# Which irradiated transistor switches off better?

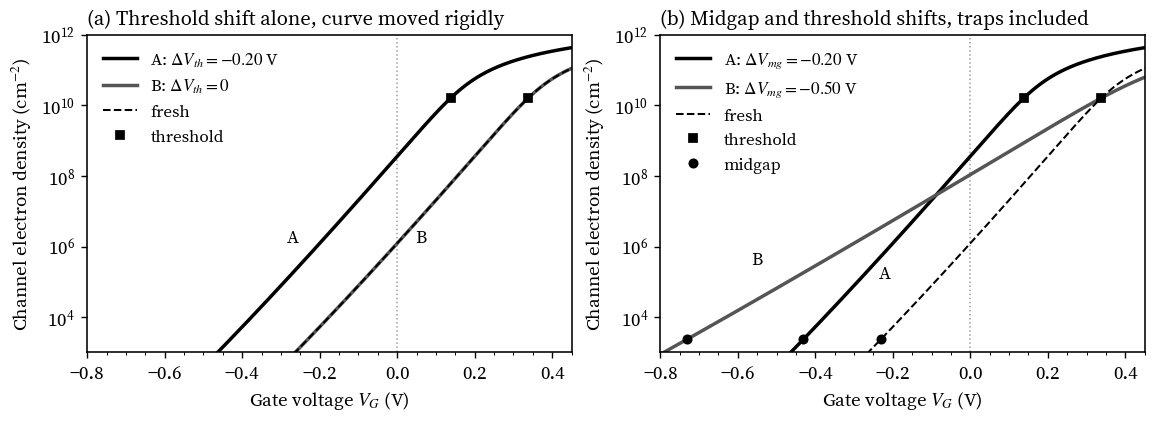

**Leilani:** B. These are model n-channel transistors after irradiation, and B's threshold hasn't moved. In (a) it lies on the fresh curve, so it should switch off like new.

**Emeka:** I say A. Panel (b) includes the interface traps, and there A falls much more steeply than B.

**Leilani:** But follow the dotted line at 0 V in (b). B still has fewer channel electrons, roughly a third of A's.

**Emeka:** Now go left to −0.3 V. There A has fewer, by a factor of ten or more.

**Leilani:** Then the crossing of the two solid curves settles it. If the "off" gate voltage lies to its right, choose B; if to its left, choose A.

## Why B is stretched

**Emeka:** So what holds B's threshold in place?

**Leilani:** Two charges that cancel there. Measure from circle to square: about 0.57 V on the fresh curve, 1.07 V on B. Over that stretch B's traps fill with electrons, and the gate has to supply an extra 0.50 V.

**Emeka:** Which is just how far positive oxide charge had pushed B's circle to the left. And A?

**Leilani:** Compare its circle-to-square distance with the fresh one, and you'll know how many traps it gained.